# LCAO terms of H₂⁺: two derivations

**Lecturer:** We hold two protons A and B at a separation $R$ and let one electron move in their field. In atomic units, with lengths in $a_0$ and energies in $E_h$, the Hamiltonian including the proton repulsion is
$$H=-\tfrac12\nabla^2-\frac1{r_a}-\frac1{r_b}+\frac1R .$$
The trial space is spanned by the two normalised 1s functions $a=e^{-r_a}/\sqrt\pi$ and $b=e^{-r_b}/\sqrt\pi$. We need three integrals:
$$S=\int ab\,dV,\qquad J=\int\frac{a^2}{r_b}\,dV,\qquad K=\int\frac{ab}{r_a}\,dV .$$
The claim is
$$S=e^{-R}\Big(1+R+\frac{R^2}{3}\Big),\quad J=\frac1R-e^{-2R}\Big(1+\frac1R\Big),\quad K=e^{-R}(1+R),$$
$$U_{g,u}(R)=-\frac12+\frac1R-\frac{J\pm K}{1\pm S},$$
with the upper sign for the even term $g$ and the lower sign for the odd term $u$.

**Student:** In $K$ you divide by $r_a$. Why not by $r_b$?

**Lecturer:** Reflection in the plane midway between the protons swaps $r_a$ with $r_b$ and leaves $ab$ unchanged, so both choices give the same number.

## First derivation: secular equation and spheroidal coordinates

**Student:** Start with the energies. Where does the fraction come from?

**Lecturer:** Take $\psi=c_a a+c_b b$ with real coefficients and make $E=\langle\psi|H|\psi\rangle/\langle\psi|\psi\rangle$ stationary in both. With $H_{aa}=H_{bb}$ and $H_{ab}=H_{ba}$ this gives
$$(H_{aa}-E)c_a+(H_{ab}-ES)c_b=0,\qquad (H_{ab}-ES)c_a+(H_{aa}-E)c_b=0 .$$
A nonzero solution requires $(H_{aa}-E)^2=(H_{ab}-ES)^2$, hence
$$E_\pm=\frac{H_{aa}\pm H_{ab}}{1\pm S},\qquad c_b=\pm c_a .$$

**Student:** The matrix elements contain the Laplacian. Do we have to differentiate?

**Lecturer:** The atomic equation does it for us: $(-\tfrac12\nabla^2-1/r_a)\,a=-\tfrac12 a$, and likewise for $b$ with $r_b$. What remains of $H$ is the attraction to the other proton and the repulsion:
$$H_{aa}=-\frac12+\frac1R-J,\qquad H_{ab}=\Big(-\frac12+\frac1R\Big)S-K .$$
Insert these in $E_\pm$. The constant $-\tfrac12+1/R$ multiplies $1\pm S$ and cancels the denominator, which leaves $U_{g,u}$ as claimed.

**Student:** That moves all the work into $S$, $J$ and $K$. Each integrand depends on two centres.

**Lecturer:** So we use coordinates that treat both centres alike:
$$\xi=\frac{r_a+r_b}{R}\in[1,\infty),\qquad \eta=\frac{r_a-r_b}{R}\in[-1,1],$$
and the azimuth $\varphi$ about the axis. Then $r_a=\tfrac R2(\xi+\eta)$ and $r_b=\tfrac R2(\xi-\eta)$.

**Student:** And the volume element?

**Lecturer:** Put the origin midway, with A at $z=-R/2$ and B at $z=R/2$. The cylindrical coordinates are
$$z=\tfrac R2\,\xi\eta,\qquad \rho=\tfrac R2\sqrt{(\xi^2-1)(1-\eta^2)} .$$
Their Jacobian, multiplied by $\rho$, is $\tfrac{R^3}{8}[\xi^2(1-\eta^2)+\eta^2(\xi^2-1)]$, so
$$dV=\frac{R^3}{8}(\xi^2-\eta^2)\,d\xi\,d\eta\,d\varphi .$$
The factor $\xi^2-\eta^2$ equals $4r_ar_b/R^2$, so it cancels either Coulomb denominator. Define $A_n=\int_1^\infty\xi^n e^{-R\xi}d\xi$. Integration by parts gives
$$A_0=\frac{e^{-R}}R,\quad A_1=e^{-R}\Big(\frac1R+\frac1{R^2}\Big),\quad A_2=e^{-R}\Big(\frac1R+\frac2{R^2}+\frac2{R^3}\Big).$$

For the overlap, $ab=e^{-R\xi}/\pi$ and the azimuth gives $2\pi$:
$$S=\frac{R^3}{4}\int_1^\infty\!\!\int_{-1}^{1}(\xi^2-\eta^2)e^{-R\xi}\,d\eta\,d\xi=\frac{R^3}{2}\Big(A_2-\frac{A_0}3\Big)=e^{-R}\Big(1+R+\frac{R^2}3\Big).$$

For $K$, division by $r_a$ removes the factor $\xi+\eta$:
$$K=\frac{R^2}{2}\int_1^\infty\!\!\int_{-1}^{1}(\xi-\eta)e^{-R\xi}\,d\eta\,d\xi=R^2A_1=e^{-R}(1+R).$$

**Student:** In $J$ the exponent is $2r_a=R(\xi+\eta)$, so $\eta$ no longer drops out of the exponential.

**Lecturer:** It still factorises. With
$$B_0=\int_{-1}^1e^{-R\eta}d\eta=\frac{2\sinh R}{R},\qquad B_1=\int_{-1}^1\eta\, e^{-R\eta}d\eta=-\frac{dB_0}{dR}=\frac{2\sinh R}{R^2}-\frac{2\cosh R}{R},$$
we get
$$J=\frac{R^2}{2}\int_1^\infty\!\!\int_{-1}^{1}(\xi+\eta)e^{-R(\xi+\eta)}\,d\eta\,d\xi=\frac{R^2}{2}(A_1B_0+A_0B_1).$$
Substitution yields
$$J=e^{-R}\Big[\sinh R-\cosh R+\frac{2\sinh R}{R}\Big]=-e^{-2R}+\frac{1-e^{-2R}}{R},$$
which is the stated form. The first derivation is complete.

## Second derivation: parity and Fourier convolution

**Student:** I want a check that shares neither the coordinates nor the atomic equation.

**Lecturer:** Then we fix the coefficients by symmetry and compute every energy, the kinetic one included, from Fourier transforms. The midplane reflection commutes with $H$ and swaps $a$ and $b$. The trial space therefore splits into one even and one odd function,
$$\psi_\pm=\frac{a\pm b}{\sqrt{2(1\pm S)}},$$
and $H$ has no matrix element between them. Their expectation values are the two energies.

Place A at the origin and B at $\mathbf R$. Because $a$ is spherical, $b(\mathbf r)=a(\mathbf R-\mathbf r)$. Each two-centre integral is then a convolution $(f*g)(\mathbf R)=\int f(\mathbf r)g(\mathbf R-\mathbf r)\,dV$. With $\hat f(\mathbf k)=\int f e^{-i\mathbf k\cdot\mathbf r}dV$, the transform of $f*g$ is $\hat f\hat g$.

**Student:** Which transforms do we need?

**Lecturer:** One, and its derivatives. For $\kappa>0$ the function $f_1=e^{-\kappa r}/(4\pi r)$ has the transform
$$\hat f_1=\frac1k\int_0^\infty e^{-\kappa r}\sin kr\,dr=\frac1{k^2+\kappa^2}.$$
Differentiate both sides with respect to $\kappa$. If $f_n$ has the transform $(k^2+\kappa^2)^{-n}$, then
$$f_{n+1}=-\frac{1}{2n\kappa}\frac{\partial f_n}{\partial\kappa}$$
has the transform $(k^2+\kappa^2)^{-n-1}$. Three steps give
$$f_2=\frac{e^{-\kappa r}}{8\pi\kappa},\qquad f_3=\frac{e^{-\kappa r}(1+\kappa r)}{32\pi\kappa^3},\qquad f_4=\frac{e^{-\kappa r}(3+3\kappa r+\kappa^2r^2)}{192\pi\kappa^5}.$$

At $\kappa=1$ we have $a=8\sqrt\pi f_2$ and $a/r=4\sqrt\pi f_1$. Multiplying transforms gives
$$\hat S=\frac{64\pi}{(k^2+1)^4},\qquad \hat K=\frac{32\pi}{(k^2+1)^3}.$$
Therefore $S=64\pi f_4(R)$ and $K=32\pi f_3(R)$, which are the stated expressions.

**Student:** $J$ contains the bare Coulomb potential, and its transform integral does not converge.

**Lecturer:** Replace $1/r$ by $e^{-\mu r}/r$, whose transform is $4\pi/(k^2+\mu^2)$, and let $\mu\to0$ at the end. The density $a^2=e^{-2r}/\pi$ is $16f_2$ at $\kappa=2$. In the limit,
$$\hat J=\frac{4\pi}{k^2}\,\frac{16}{(k^2+4)^2}=4\pi\left[\frac1{k^2}-\frac1{k^2+4}-\frac4{(k^2+4)^2}\right].$$
The three terms belong to $1/R$, $-e^{-2R}/R$ and $-e^{-2R}$. Their sum is $J$.

**Student:** And the kinetic energy, without the atomic equation?

**Lecturer:** In Fourier space $-\tfrac12\nabla^2$ is multiplication by $k^2/2$. The element $T_{ab}=\int a(-\tfrac12\nabla^2)b\,dV$ has the transform
$$\frac{k^2}2\,\frac{64\pi}{(k^2+1)^4}=\frac{32\pi}{(k^2+1)^3}-\frac{32\pi}{(k^2+1)^4},$$
so $T_{ab}=K-\tfrac12S$. Setting $R\to0$ merges the centres: $S\to1$ and $K\to1$. This gives $T_{aa}=\tfrac12$ and $\int a^2/r_a\,dV=1$.

Now add the expectation values in $\psi_\pm$:
$$\langle T\rangle=\frac{\tfrac12\pm(K-\tfrac12S)}{1\pm S},\qquad \Big\langle-\frac1{r_a}-\frac1{r_b}\Big\rangle=-\frac{1+J\pm2K}{1\pm S}.$$
The sum of the numerators is $-\tfrac12(1\pm S)-(J\pm K)$. Dividing by $1\pm S$ and adding $1/R$ gives $U_{g,u}$ again.

## The well

**Student:** Does the formula bind at all? The repulsion $1/R$ might win everywhere.

**Lecturer:** As $R\to\infty$ both terms tend to $-\tfrac12$, the energy of a hydrogen atom and a distant proton. Insert the integrals and measure from there:
$$U_g+\frac12=\frac{e^{-R}}{R(1+S)}\Big[e^{-R}(1+R)+1-\frac{2R^2}3\Big],$$
$$U_u+\frac12=\frac{e^{-R}}{R(1-S)}\Big[e^{-R}(1+R)-1+\frac{2R^2}3\Big].$$
The derivative of $e^{-R}(1+R)$ is $-Re^{-R}\ge-R$, so this function is at least $1-R^2/2$. The second bracket is then at least $R^2/6$, and $U_u$ lies above $-\tfrac12$ at every finite $R$. The first bracket falls steadily with $R$ and changes sign at $R=$ 1.52. Beyond that separation $U_g$ lies below $-\tfrac12$, so it has a minimum.

Minimising $U_g$ numerically for $1\le R\le8$ gives
$$R_e=2.49\ a_0,\qquad D_e=-\tfrac12E_h-U_g(R_e)=1.76\ \text{eV}.$$
There $S=$ 0.460, $J=$ 0.392 $E_h$ and $K=$ 0.289 $E_h$. For $R>8$ the depth is less than $\tfrac23Re^{-R}$, which decreases with $R$ and equals 0.0487 eV at $R=8$, so no deeper point lies there.

Only the even term $U_g$ dips below the zero line, while the odd term $U_u$ falls towards it from above. Both are plotted against $R$ as energies relative to $-\tfrac12E_h$, with the orbital exponent held at 1, and the vertical line marks $R_e$.

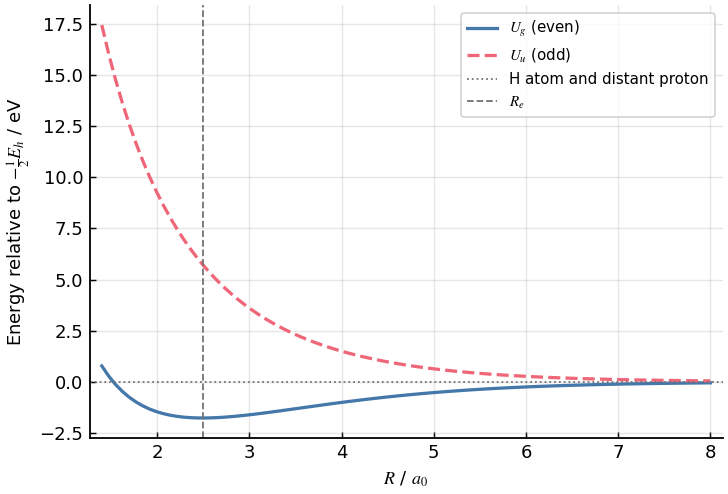

**Student:** How do I know whether that depth belongs to the Hamiltonian or to your choice of functions?

**Lecturer:** The variational theorem decides: any trial function gives an energy at or above the ground level at the same $R$. A better function can therefore prove that the true well is deeper. Take a function $\chi(\xi,\eta)$ whose shape stays fixed while $R$ varies. The spheroidal gradient is
$$|\nabla\chi|^2=\frac{4}{R^2}\,\frac{(\xi^2-1)\chi_\xi^2+(1-\eta^2)\chi_\eta^2}{\xi^2-\eta^2}.$$
With all integrals over $\xi\ge1$ and $|\eta|\le1$, define
$$N=\iint(\xi^2-\eta^2)\chi^2,\quad W=\iint\xi\chi^2,\quad G=\iint\big[(\xi^2-1)\chi_\xi^2+(1-\eta^2)\chi_\eta^2\big].$$
The energy becomes
$$U=\frac t{R^2}-\frac vR,\qquad t=\frac{2G}N,\qquad v=\frac{4W}N-1 .$$
For $v>0$ its minimum is $-v^2/(4t)$, at $R=2t/v$.

**Student:** Can the LCAO function itself be used this way?

**Lecturer:** Yes. Up to a factor, $a+b$ is $e^{-R\xi/2}\cosh(R\eta/2)$. Freeze its shape at $R=R_e$. Then $t=R_e^2\langle T\rangle$ and $v=R_e(\langle T\rangle-U_g)$, both evaluated at $R_e$. Letting $R$ vary now rescales the orbital exponent as well.

For a second function take $\chi=e^{-\alpha\xi}(1+c\,\eta^2)$ with the assumed parameters $\alpha=$ 1.35 and $c=$ 0.45. The results are:

| Trial function | $R$ at minimum / $a_0$ | Depth / eV |
|---|---|---|
| LCAO, exponent 1 | 2.49 | 1.76 |
| LCAO shape, rescaled | 2.01 | 2.35 |
| $e^{-\alpha\xi}(1+c\,\eta^2)$ | 1.99 | 2.79 |

The true fixed-nuclei well is at least as deep as the last row. The LCAO function with exponent 1 therefore misses at least 1.02 eV, and that loss comes from the trial functions.

## What each route assumes

**Student:** So what did the two derivations take for granted?

**Lecturer:** Both assume fixed point protons, a nonrelativistic electron, $R>0$, and a trial space of two 1s functions with exponent 1. Both take the energy from the same variational quotient.

- **The first route** assumes that $a$ and $b$ solve the atomic equation with energy $-\tfrac12$. This removes the Laplacian. It leaves both coefficients free and finds them from the secular equation, and it evaluates the integrals in spheroidal coordinates.
- **The second route** assumes reflection symmetry, which fixes the coefficients in advance, and spherical orbitals, which turn the integrals into convolutions. It uses the convolution theorem and a screened Coulomb potential with the screening removed at the end. It does not use the atomic equation.

**Student:** Then their agreement tests the integrals and the algebra, but not the trial space.

**Lecturer:** Correct. The trial space is common to both, and the table tests it separately.